\section*{Critical interaction parameter of a photoacid generator in a resist polymer}

\paragraph{Premises.}
I model an unexposed, solvent-free resist film as an incompressible lattice of $M$ sites, each of volume $v_0$ and with $z$ neighbours. The lattice is filled by $n_a$ molecules of the additive, a photoacid generator (PAG), with $N_a$ sites each, and by $n_p$ polymer chains with $N_p$ sites each. The cation and anion of the PAG stay paired and count as one neutral molecule. The additive volume fraction is $\phi=n_aN_a/M$. I assume random mixing within each phase, contact energies that do not depend on composition, and equilibrium at temperature $T$. I assign no free energy to surfaces or phase boundaries. These premises, those of Flory--Huggins theory, set the range of validity of all that follows.

\subsection*{Problem 1. The free energy of mixing}
Find the free energy of mixing per site, in units of $k_BT$.

\paragraph{Solution.}
I place the molecules one segment at a time. With $j$ sites already filled, the first segment of a molecule has $M-j$ choices. Each later segment finds its site empty with probability $(M-j)/M$, by the premise of random mixing. Let $q_i$ count the conformations and orientations of a molecule of species $i=a,p$ whose first segment is fixed. Multiplying all factors and dividing by the permutations of identical molecules, I get the number of arrangements
\begin{equation}
\Omega=\frac{M!}{M^{\,M-n_a-n_p}}\,\frac{q_a^{n_a}q_p^{n_p}}{n_a!\,n_p!}.
\end{equation}
For large $n_a$ and $n_p$, Stirling's formula and $M=n_aN_a+n_pN_p$ give
\begin{equation}
\ln\Omega=\sum_{i=a,p}n_i\left[\ln\frac{M}{n_i}+1-N_i+\ln q_i\right].
\end{equation}
For a pure component the same bracket holds with $M$ replaced by $n_iN_i$. Subtracting the pure components leaves the entropy of mixing
\begin{equation}
\Delta S/k_B=-n_a\ln\phi-n_p\ln(1-\phi).
\end{equation}

For the energy I count $z/2$ contacts per site, with energies $\epsilon_{aa}$, $\epsilon_{ap}$, $\epsilon_{pp}$ and probabilities $\phi^2$, $2\phi(1-\phi)$, $(1-\phi)^2$. The unmixed components have the energy $(z/2)[\epsilon_{aa}\phi+\epsilon_{pp}(1-\phi)]$ per site. The difference is $k_BT\chi\,\phi(1-\phi)$, which defines the interaction parameter per site,
\begin{equation}
\chi=\frac{z}{k_BT}\left[\epsilon_{ap}-\frac{\epsilon_{aa}+\epsilon_{pp}}{2}\right].
\end{equation}
With $n_a/M=\phi/N_a$ and $n_p/M=(1-\phi)/N_p$, the free energy of mixing per site, divided by $k_BT$, is
\begin{equation}\label{eq:f}
f(\phi)=\frac{\phi}{N_a}\ln\phi+\frac{1-\phi}{N_p}\ln(1-\phi)+\chi\,\phi(1-\phi).
\end{equation}

\subsection*{Problem 2. The spinodal}
Find the value of $\chi$ above which a uniform film of composition $\phi$ is unstable to small changes of composition.

\paragraph{Solution.}
I split the film into equal halves of compositions $\phi\pm\delta$, which conserves the additive. The free energy per site changes by
\begin{equation}
\tfrac12\left[f(\phi+\delta)+f(\phi-\delta)\right]-f(\phi)=\tfrac12f''(\phi)\,\delta^2+O(\delta^4),
\end{equation}
so the film is unstable where $f''<0$. I abbreviate $a=N_a^{-1/2}$ and $b=N_p^{-1/2}$. Differentiating \eqref{eq:f} twice gives
\begin{equation}
f''(\phi)=\frac{a^2}{\phi}+\frac{b^2}{1-\phi}-2\chi=2\left[\chi_s(\phi)-\chi\right],
\end{equation}
where
\begin{equation}\label{eq:spin}
\chi_s(\phi)=\frac12\left[\frac{1}{N_a\phi}+\frac{1}{N_p(1-\phi)}\right].
\end{equation}
This curve is the spinodal, and the uniform film is unstable for $\chi>\chi_s(\phi)$.

\subsection*{Problem 3. The critical point}
Find the largest $\chi$ at which the components mix in every proportion, and the composition at which instability first appears.

\paragraph{Solution.}
I look for the minimum of $\chi_s$. Putting its two terms and $(a+b)^2$ over the common denominator $\phi(1-\phi)$ produces a complete square:
\begin{equation}
2\chi_s(\phi)=(a+b)^2+\frac{\left[a(1-\phi)-b\phi\right]^2}{\phi(1-\phi)}.
\end{equation}
The last term is non-negative for $0<\phi<1$ and has its single zero at $\phi=a/(a+b)$. The minimum of the spinodal is therefore
\begin{equation}\label{eq:crit}
\boxed{\;\chi_c=\frac12\left(\frac{1}{\sqrt{N_a}}+\frac{1}{\sqrt{N_p}}\right)^2,\qquad
\phi_c=\frac{\sqrt{N_p}}{\sqrt{N_a}+\sqrt{N_p}}\;}
\end{equation}
At this critical point $f''$ vanishes together with $f'''=-a^2/\phi^2+b^2/(1-\phi)^2$.

I still have to rule out splits of large amplitude below $\chi_c$. The free energy of a film split into two phases lies on the chord joining their points on the graph of $f$. For $\chi\le\chi_c$, $f''$ is positive except at one point at most, so $f$ is strictly convex and every chord lies above it. No split then lowers the free energy.

For $\chi>\chi_c$, the condition $f''=0$ is the quadratic $2\chi\phi^2-(2\chi+a^2-b^2)\phi+a^2=0$, with roots
\begin{equation}\label{eq:roots}
\phi_\pm=\frac{2\chi+a^2-b^2\pm\sqrt{\left[2\chi-(a+b)^2\right]\left[2\chi-(a-b)^2\right]}}{4\chi}.
\end{equation}
Every composition between them is unstable, and they merge at $\phi_c$ as $\chi$ falls to $\chi_c$. Hence $\chi\le\chi_c$ is necessary and sufficient for mixing in every proportion.

\subsection*{Problem 4. Chain length and site volume}
Find how the critical point depends on the length of the chains and on the choice of $v_0$.

\paragraph{Solution.}
For equal sizes $N_a=N_p=N$, \eqref{eq:crit} gives $\chi_c=2/N$ and $\phi_c=1/2$. For $N_p>N_a$ it gives $\phi_c>1/2$, so the critical mixture is rich in additive. Expanding the square,
\begin{equation}\label{eq:expand}
\chi_c=\frac{1}{2N_a}+\frac{1}{\sqrt{N_aN_p}}+\frac{1}{2N_p},
\end{equation}
I see that longer chains lower $\chi_c$ monotonically towards $1/(2N_a)$, while $\phi_c$ tends to one. An additive with $\chi\le1/(2N_a)$ thus mixes with chains of any length.

From here on I take $N_a=v_a/v_0$ and $N_p=v_p/v_0$ to be ratios of molecular volumes to the site volume, and I allow them non-integer values. The free energy per volume, $k_BTf/v_0$, then depends on $v_0$ through the single combination $B=k_BT\chi/v_0$. For a given mixture $B$ is fixed, so $\chi$ scales in proportion to the chosen $v_0$. In terms of $B$, \eqref{eq:crit} becomes
\begin{equation}\label{eq:Bc}
B_c=\frac{k_BT}{2}\left(\frac{1}{\sqrt{v_a}}+\frac{1}{\sqrt{v_p}}\right)^2,\qquad
\phi_c=\frac{\sqrt{v_p}}{\sqrt{v_a}+\sqrt{v_p}},
\end{equation}
and both are independent of $v_0$.

\subsection*{Problem 5. A loading below the critical one}
Find the largest $\chi$ at which a uniform film with a given $\phi<\phi_c$ is stable against every split.

\paragraph{Solution.}
Moving a small volume fraction $\lambda$ of the film into a phase of composition $\psi$ changes the free energy per site by $\lambda D(\psi)$ to first order in $\lambda$, where
\begin{equation}
D(\psi)=f(\psi)-f(\phi)-(\psi-\phi)f'(\phi)=D_0(\psi)-\chi(\psi-\phi)^2
\end{equation}
is the height of $f$ above its tangent at $\phi$, and $D_0$ is that height at $\chi=0$. If $D\ge0$ for all $\psi$, no chord passes below $f(\phi)$ and the film is stable. Since $D$ falls as $\chi$ rises, there is one threshold $\chi_b(\phi)$, the binodal, above which stability is lost.

The tangent takes the values $\mu_a/N_a$ at $\psi=1$ and $\mu_p/N_p$ at $\psi=0$. Here $\mu_i=\partial(Mf)/\partial n_i$ is the chemical potential per molecule, in units of $k_BT$ and relative to the pure component:
\begin{equation}
\mu_a(\phi)=\ln\phi+\left(1-\frac{N_a}{N_p}\right)(1-\phi)+\chi N_a(1-\phi)^2,
\end{equation}
\begin{equation}
\mu_p(\phi)=\ln(1-\phi)+\left(1-\frac{N_p}{N_a}\right)\phi+\chi N_p\phi^2.
\end{equation}
Because $f(1)=0$, I have $D(1)=-\mu_a/N_a$. The film therefore gains by shedding pure additive once $\mu_a>0$, that is, once $\chi$ exceeds
\begin{equation}\label{eq:chi0}
\chi_0(\phi)=-\frac{\ln\phi+(1-N_a/N_p)(1-\phi)}{N_a(1-\phi)^2}.
\end{equation}
Together with Problems 2 and 3 this gives the bounds $\chi_c\le\chi_b\le\min(\chi_0,\chi_s)$.

At the threshold itself the tangent touches $f$ a second time, at an additive-rich composition $\psi=1-y$ with polymer fraction $y$. The two points share a tangent, so they share both chemical potentials. The equality of $\mu_a$ is linear in $\chi$ and yields
\begin{equation}\label{eq:chib}
\chi_b=\frac{\ln[(1-y)/\phi]-(1-N_a/N_p)(1-\phi-y)}{N_a\left[(1-\phi)^2-y^2\right]}.
\end{equation}
Inserting this into
\begin{equation}\label{eq:y}
\mu_p(1-y)=\mu_p(\phi)
\end{equation}
leaves one equation for $y$, of which I need the root with $1-y>\phi_c$. As $y\to0$, \eqref{eq:chib} reduces to \eqref{eq:chi0}. For $\chi_b<\chi<\chi_s$ the film is metastable: it resists small changes of composition, but a split into two phases has a lower free energy.

\subsection*{Problem 6. Triphenylsulfonium nonaflate in poly(hydroxystyrene)}
Treat the ion pair $\mathrm{(C_6H_5)_3S^+\,C_4F_9SO_3^-}$, of mass $m_a=562.5$~amu, as one neutral species. The repeat unit $\mathrm{C_8H_8O}$ has the mass $m_0=120.15$~amu. As assumed parameters of the model, take the densities $\rho_a=1.5$~g/cm$^3$ for the PAG and $\rho_p=1.2$~g/cm$^3$ for the polymer, a chain length of 100 repeat units, and $\chi=0.6$ per repeat-unit volume at $T=400$~K. Find the critical point, and classify films with PAG mass fractions $w$ of 5\%, 10\% and 30\%.

\paragraph{Solution.}
I choose the repeat unit as the site, so that $N_p=100$ and $v_0=m_0/\rho_p=0.166$~nm$^3$. The ion pair occupies $v_a=m_a/\rho_a=0.623$~nm$^3$, which makes $N_a=3.75$. Equation~\eqref{eq:crit} gives
\begin{equation}
\chi_c=0.190,\qquad \phi_c=0.838.
\end{equation}
By \eqref{eq:Bc}, the critical interaction energy density is $B_c=6.32$~J/cm$^3$. By \eqref{eq:expand}, lengthening the chains without limit would lower $\chi_c$ to 0.134.

Since volumes add on the lattice, mass and volume fractions are related by
\begin{equation}
\phi=\frac{w/\rho_a}{w/\rho_a+(1-w)/\rho_p}.
\end{equation}
The critical composition corresponds to $w=86.6$\%, so all three films lie on the polymer-rich side of it. For each I solve \eqref{eq:chib} and \eqref{eq:y} numerically for $\ln y$, evaluate \eqref{eq:spin}, and compare both thresholds with the assumed $\chi$.

\begin{center}
\begin{tabular}{cccccl}
\hline
$w$ (\%) & $\phi$ & $\ln y$ & $\chi_b$ & $\chi_s$ & uniform film \\
\hline
5 & 0.0404 & $-41.5$ & 0.663 & 3.31 & stable \\
10 & 0.0816 & $-27.5$ & 0.513 & 1.64 & metastable \\
30 & 0.255 & $-10.3$ & 0.312 & 0.530 & unstable \\
\hline
\end{tabular}
\end{center}

In all three rows the coexisting phase has a polymer fraction below $10^{-4}$, and the closed form \eqref{eq:chi0} reproduces $\chi_b$ to a relative difference below $10^{-5}$. I therefore find the solubility limit, which lies between the first two rows, from $\chi_0(\phi)=\chi$. The result is $\phi=0.0538$, or $w=6.63$\%. The lower root in \eqref{eq:roots} puts the onset of instability at $\phi_-=0.225$, or $w=26.6$\%.

These numbers rest on the assumed parameters and belong to the model. In it, the PAG mixes with the polymer in every proportion for $\chi\le0.190$. The assumed $\chi$ exceeds this critical value, so a miscibility gap exists. The film with 5\% PAG by mass nevertheless lies outside the gap, because its own threshold $\chi_b$ is 3.5 times $\chi_c$.

Where do the three films lie relative to the whole miscibility gap? I plot the thresholds for $N_a=3.75$ and $N_p=100$ as $1/\chi$, which is proportional to temperature in this model: the binodal and the spinodal meet at their common maximum $1/\chi_c=5.26$ at $\phi_c=0.838$, and the closed form \eqref{eq:chi0} follows the binodal except at high loadings. At the assumed $\chi=0.6$, or $1/\chi=1.67$, the film with 5\% PAG by mass lies above the binodal (stable), that with 10\% between the binodal and the spinodal (metastable), and that with 30\% below the spinodal (unstable).

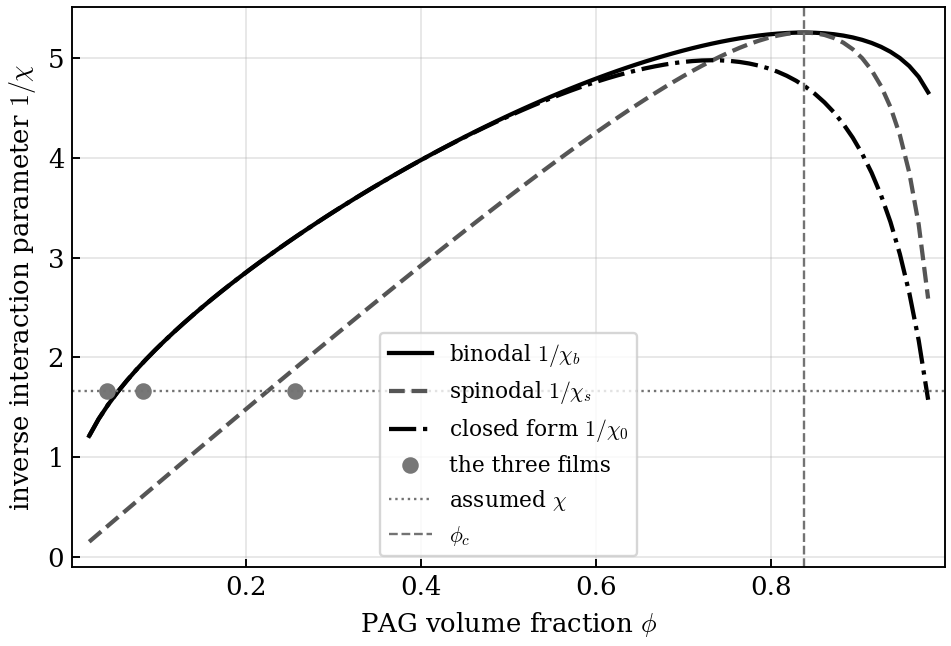

